# Doubling the drive in a second-harmonic measurement

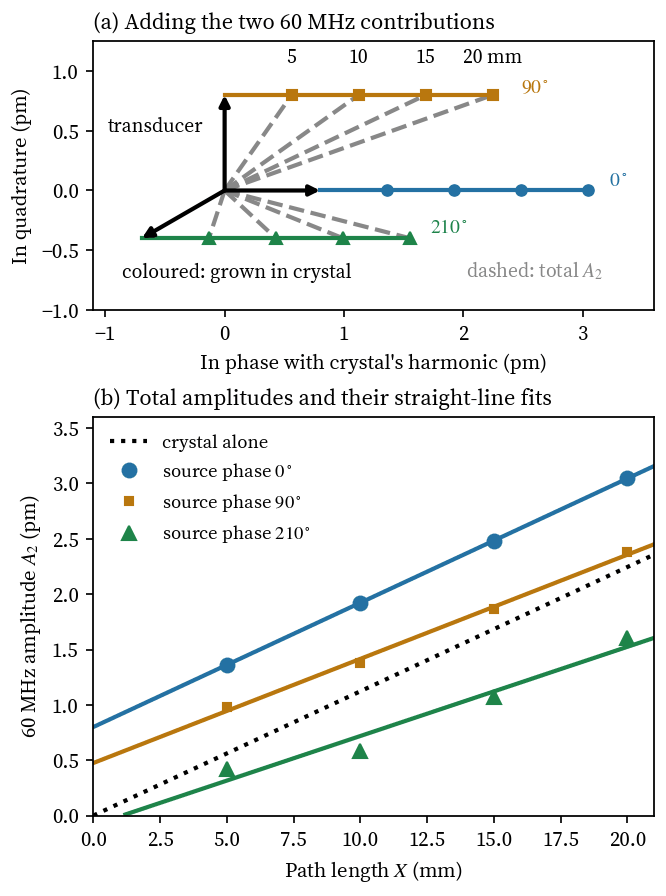

The slope of $A_2$ against path length is meant to isolate silicon's nonlinearity from the transducer's own 60 MHz output, here an assumed 0.8 pm. In this loss-free plane-wave model along [100], the 30 MHz drive has amplitude $A_1=1$ nm.

Each extra millimetre of crystal adds a horizontal step in (a), but $A_2$ grows only by that step's projection on the dashed total. Steep dashed lines therefore flatten the fits in (b). Find the colour that suffers most.

**Prediction:** set $A_1=2$ nm, keeping the transducer's 60 MHz output fixed. The crystal's harmonic scales as $A_1^2$, so each new 5 mm marker lands on today's 20 mm marker. There, the green total has a horizontal part of about 1.55 pm in a length of 1.6 pm, a projection factor of 0.97; for orange it is about 0.94. Both factors rise further along the path. The fitted slopes should thus fall short of the new crystal-alone slope by less than 3% and 6%, and green should overtake orange in accuracy.

If the transducer's harmonic also scales as $A_1^2$, (a) simply enlarges fourfold. Every angle survives, and so does every percentage error in slope. Longer paths would then help; a stronger drive would not.